# Curvature-corrected yield at a finite worst-case distance

## Premises and the formula under test

Let process variation be described by independent standard normal variables $u_1,\dots,u_n$, each with density $\varphi$ and cumulative distribution $\Phi$. The nominal circuit sits at the origin, and a circuit fails when

$$
u_n>b+q,\qquad q=\frac12\sum_i k_iu_i^2,\qquad b>0. \tag{1}
$$

Sums and products run over $i=1,\dots,n-1$. The $k_i$ are the principal curvatures at the vertex of the boundary. A positive $k_i$ bends the boundary away from the origin and shrinks the failure region. We take the boundary to be this paraboloid throughout the space, so that its shape introduces no error of its own.

Define the scaled curvatures $c_i=bk_i$ and require $c_i>-1$. A point on the boundary then has the squared distance

$$
\sum_i u_i^2+(b+q)^2=b^2+\sum_i(1+c_i)u_i^2+q^2
$$

from the origin. The vertex is therefore the unique closest point, and $b$ is the worst-case distance.

A flat boundary has the failure probability $\Phi(-b)$. Breitung's formula multiplies this by a curvature factor $B$:

$$
P_B=\Phi(-b)\,B,\qquad B=\prod_i(1+c_i)^{-1/2}. \tag{2}
$$

The assumption examined here is that **$b$ is large**. The limit meant is $b\to\infty$ with $n$ and the $c_i$ held fixed, which magnifies the failure region about the origin without changing its shape. If $P$ is the probability of event (1), the ratio $R=P/P_B$ tends to 1 in that limit. A design has a finite $b$, so the quantity to find is $R-1$.

## Where the assumption enters

Measure depth into the tail in units of $1/b$ by writing $u_n=b+Z/b$. The normal density splits into three factors:

$$
\varphi(u_n)=\varphi(b)\,e^{-Z}\,e^{-Z^2/(2b^2)}.
$$

In the new variable the failure condition reads $Z>s$, where

$$
s=bq=\frac12\sum_i c_iu_i^2 .
$$

Put $Z=s+\xi$, so that $\xi>0$ is the scaled depth beyond the boundary. Since $du_n=d\xi/b$,

$$
P=\frac{\varphi(b)}{b}\int\prod_i\varphi(u_i)\,du_i\;e^{-s}\int_0^\infty d\xi\;e^{-\xi}\,e^{-(\xi+s)^2/(2b^2)}.
$$

The factor $e^{-s}$ can be absorbed into the transverse densities. Each product $\varphi(u_i)\,e^{-c_iu_i^2/2}$ equals $(1+c_i)^{-1/2}$ times a normal density of variance $1/(1+c_i)$. This step needs $c_i>-1$, and it produces the factor $B$.

Let angle brackets denote an average in which the $u_i$ have these new variances and $\xi$ is an independent exponential variable of mean 1. Then

$$
P=\frac{\varphi(b)}{b}\,B\,\Big\langle e^{-(\xi+s)^2/(2b^2)}\Big\rangle .
$$

Setting all curvatures to zero gives the corresponding expression for $\Phi(-b)$, with $B=1$ and $s=0$. Dividing one by the other yields an identity valid at every $b>0$:

$$
R=\frac{\big\langle e^{-(\xi+s)^2/(2b^2)}\big\rangle}{\big\langle e^{-\xi^2/(2b^2)}\big\rangle}. \tag{3}
$$

At fixed $c_i$, the distributions of $\xi$ and $s$ do not depend on $b$. Both averages tend to 1 as $b$ grows, which proves the limit behind formula (2).

The assumption thus enters at a single place: it discards the factor $e^{-Z^2/(2b^2)}$. In other words, it treats the Gaussian tail as a pure exponential over the range of depths that the curved boundary explores.

Equation (3) also fixes the sign of the error for a boundary that bends away from the origin in every direction. If all $c_i\ge0$, then $s\ge0$ and the numerator cannot exceed the denominator. In that case $P\le P_B$ at every $b$.

## The first correction

For $x\ge0$, the difference $e^{-x}-(1-x)$ lies between 0 and $x^2/2$. The numerator of (3) therefore equals $1-\langle Z^2\rangle/(2b^2)$ plus a remainder between 0 and $\langle Z^4\rangle/(8b^4)$. The fourth moment is finite and independent of $b$, and the same argument applies to the denominator. Hence

$$
R=1-\frac{\langle(\xi+s)^2\rangle-\langle\xi^2\rangle}{2b^2}+O(b^{-4})
=1-\frac{2\langle s\rangle+\langle s^2\rangle}{2b^2}+O(b^{-4}),
$$

where the second form uses $\langle\xi\rangle=1$ and the independence of $\xi$ and $s$.

To evaluate the moments of $s$, define

$$
r_i=\frac{c_i}{1+c_i},\qquad S_1=\sum_i r_i,\qquad S_2=\sum_i r_i^2 .
$$

Under the bracket average, each term $c_iu_i^2/2$ is $r_i/2$ times the square of a standard normal variable. It has mean $r_i/2$ and variance $r_i^2/2$. Means and variances of independent terms add, so

$$
\langle s\rangle=\frac{S_1}{2},\qquad \langle s^2\rangle=\frac{S_1^2}{4}+\frac{S_2}{2}.
$$

Substitution gives the corrected failure probability:

$$
\boxed{\;P=\Phi(-b)\,B\,\big[1+\delta+O(b^{-4})\big],\qquad
\delta=-\frac{1}{b^2}\left(\frac{S_1}{2}+\frac{S_1^2}{8}+\frac{S_2}{4}\right)\;} \tag{4}
$$

The correction $\delta$ is built from the same $b$ and $k_i$ as formula (2), so evaluating it takes no further circuit simulation.

## The nearly flat boundary

Call the boundary nearly flat when $\sum_i|c_i|$ is small enough to serve as an expansion parameter. With $T_1=\sum_i c_i$ and $T_2=\sum_i c_i^2$, we have $S_1=T_1-T_2$ and $S_2=T_2$ through second order. To the same order,

$$
\ln B=-\frac{T_1}{2}+\frac{T_2}{4},\qquad
b^2\delta=-\frac{T_1}{2}+\frac{T_2}{4}-\frac{T_1^2}{8}.
$$

Scale the $c_i$, not all zero, to zero by a common factor. The two expressions then share their leading term. If $T_1\ne0$, that term is $-T_1/2$. If the curvatures cancel, so that $T_1=0$, it is $T_2/4$. In either case, to leading order in the common factor,

$$
\delta\approx\frac{\ln B}{b^2}. \tag{5}
$$

In this limit, taken at fixed ratios between the curvatures, the ratio of the finite-distance correction $\delta$ to the curvature effect $\ln B$ therefore tends to $1/b^2$.

An expansion in the curvatures at fixed $b$ shows how much of the true error $\delta$ captures. Integrating over $u_n$ first makes $P$ the mean of $\Phi(-b-q)$ over the original standard normal variables. To first order this function is $\Phi(-b)-\varphi(b)\,q$, and the mean of $q$ is $\frac12\sum_i k_i$. To the same order, $B=1-\frac b2\sum_i k_i$. With $h=\varphi(b)/\Phi(-b)$, it follows that

$$
R-1=-\frac{h-b}{2}\sum_i k_i+O(k^2).
$$

Equation (4) gives $\delta=-\sum_i k_i/(2b)$ at this order. When the curvatures are scaled to zero with a nonzero sum,

$$
\frac{R-1}{\delta}\to b\,(h-b). \tag{6}
$$

## A reference value from one integral

The ratio (3) can be reduced to a single integral without any expansion. Start from the Fourier representation

$$
e^{-Z^2/(2b^2)}=\int_{-\infty}^{\infty}\varphi(y)\,e^{-\mathrm{i}\eta Z}\,dy,\qquad \eta=\frac yb,
$$

where $\mathrm{i}$ is the imaginary unit. The average of $e^{-\mathrm{i}\eta Z}$ factorises into $(1+\mathrm{i}\eta)^{-1}$ from $\xi$ and one factor $(1+\mathrm{i}r_i\eta)^{-1/2}$ from each $u_i$, taken on the principal branch. The denominator of (3) equals $b/h$. Writing the product in modulus and phase gives

$$
R=\frac{2h}{b}\int_0^\infty
\frac{\varphi(y)\,\cos\!\big(\arctan\eta+\frac12\sum_i\arctan r_i\eta\big)}
{(1+\eta^2)^{1/2}\,\prod_i(1+r_i^2\eta^2)^{1/4}}\,dy . \tag{7}
$$

Numerical evaluation of (7) supplies the reference values below.

## Size of the correction in a sense amplifier

Take a model sense amplifier whose input-referred offset is

$$
V_{\mathrm{os}}=\sigma x_4+g\,x_1x_2+w\,x_3^2,
$$

with independent standard normal variables $x_1,\dots,x_4$. Here $x_4$ represents the net linear mismatch. The product term couples a common-mode shift $x_1$ to a second mismatch $x_2$, and the square term represents a variation acting on one branch.

The coefficients are assumed: $\sigma$ = 10 mV, $g$ = 0.2 mV and $w$ = 0.15 mV. All numbers that follow belong to this model. A read of one fixed polarity fails when $V_{\mathrm{os}}$ exceeds the input signal, $V_{\mathrm{in}}$ = 50 mV.

Rotate to $u_1=(x_1+x_2)/\sqrt2$ and $u_2=(x_1-x_2)/\sqrt2$, and set $u_3=x_3$ and $u_4=x_4$. Since $x_1x_2=(u_1^2-u_2^2)/2$, the failure condition takes the form (1) with

$$
b=\frac{V_{\mathrm{in}}}{\sigma},\qquad k_1=-\frac g\sigma,\qquad k_2=\frac g\sigma,\qquad k_3=-\frac{2w}{\sigma}.
$$

The worst-case distance is $b$ = 5.0. The scaled curvatures are −0.10, 0.10 and −0.15, all above $-1$. They give $S_1$ = −0.197 and $S_2$ = 0.0518, and the successive estimates are:

| Estimate | Failure probability |
|---|---|
| Flat boundary, $\Phi(-b)$ | 2.8665 × 10⁻⁷ |
| With curvature, $P_B$ | 3.1248 × 10⁻⁷ |
| With first correction, $P_B(1+\delta)$ | 3.1349 × 10⁻⁷ |
| Reference, $P_BR$ | 3.1342 × 10⁻⁷ |

Curvature raises the flat-boundary estimate by 9.01 %. The first correction adds $\delta$ = 0.322 %, less than a twentieth of the curvature effect. The short rule (5) gives 0.345 %.

The reference integral gives $R-1$ = 0.300 %, so including $\delta$ cuts the error of formula (2) by more than a factor of ten. The ratio $(R-1)/\delta$ is 0.930, close to the value 0.933 from the flat limit (6).

### Dependence on the input signal

Changing $V_{\mathrm{in}}$ changes $b$ while the $k_i$ stay fixed, so each row below has its own $c_i$.

| $V_{\mathrm{in}}$ (mV) | $b$ | $B-1$ (%) | $\delta$ (%) | $R-1$ (%) |
|---|---|---|---|---|
| 30 | 3.0 | 5.02 | 0.527 | 0.446 |
| 40 | 4.0 | 6.94 | 0.400 | 0.360 |
| 50 | 5.0 | 9.01 | 0.322 | 0.300 |
| 60 | 6.0 | 11.2 | 0.270 | 0.256 |

Over this range the curvature effect grows with the signal while the finite-distance correction falls. Both trends follow the first-order forms $B-1\approx-\frac b2\sum_i k_i$ and $\delta\approx-\sum_i k_i/(2b)$. In every row formula (2) underestimates the failure probability, by less than one percent.

How closely does the first correction follow the true error of formula (2) as the signal changes? The plot shows the reference $R-1$, the correction $\delta$ and the short rule (5) against $V_{\mathrm{in}}$, with $\sigma$ = 10 mV, $g$ = 0.2 mV and $w$ = 0.15 mV held fixed. The correction $\delta$ overshoots the reference at small signals and closes in on it as $b$ grows, while the short rule stays above both and drifts away from $\delta$ as the scaled curvatures grow in magnitude.

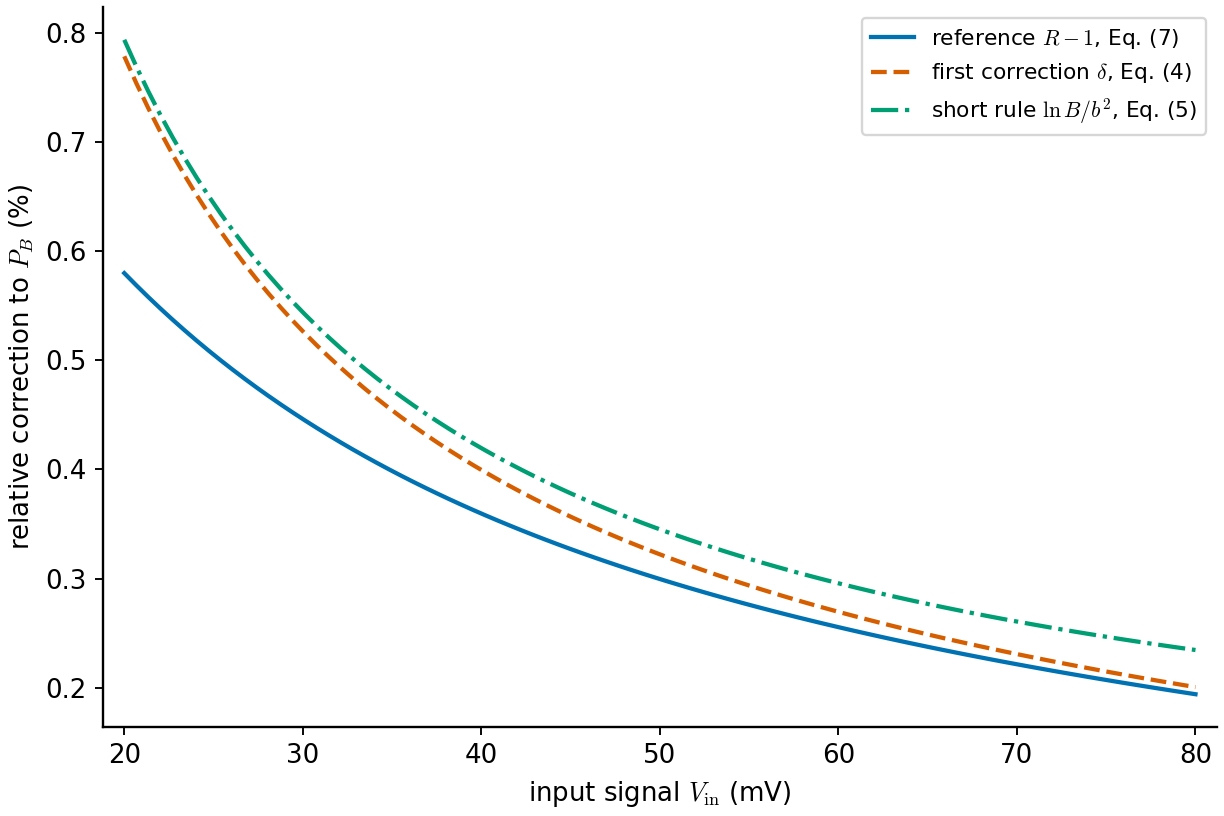

### Effect on yield and margin

For an array of $N$ = 100000 independent amplifiers at $V_{\mathrm{in}}$ = 50 mV, the yield loss is $1-(1-P)^N$. It is 2.826 % with a flat boundary, 3.077 % with the curvature factor, and 3.086 % with the first correction as well.

To express $\delta$ as a voltage, differentiate (2) at fixed $k_i$:

$$
-\frac{d\ln P_B}{db}=h+\frac{S_1}{2b}.
$$

To first order in $\delta$, the extra signal that offsets the correction is

$$
\Delta V_{\mathrm{in}}=\frac{\sigma\,\delta}{h+S_1/(2b)},
$$

which is 0.0062 mV in this model.

### Cancelling and accumulating curvatures

With $w=0$, the two remaining curvatures are equal and opposite, and $T_1=0$. The curvature effect drops to $B-1$ = 0.504 %. The correction drops to $\delta$ = 0.0196 %, against a reference value of 0.0182 %.

Curvatures of one sign accumulate instead. Take a second model with the same $b$ and an assumed 40 transverse directions, each with curvature $k_2$ = 0.020. No direction is more strongly curved than in the first model, but now $S_1$ = 3.64. Equation (4) gives $\delta$ = −14.2 %, and the reference integral gives $R-1$ = −12.5 %, more than ten times the first model's error in magnitude.

Small individual curvatures therefore do not ensure a small error in formula (2). For independent normal variables and the paraboloidal boundary (1) with all $bk_i>-1$, the leading error is set by the sums $S_1$ and $S_2$ over all directions, combined as in (4).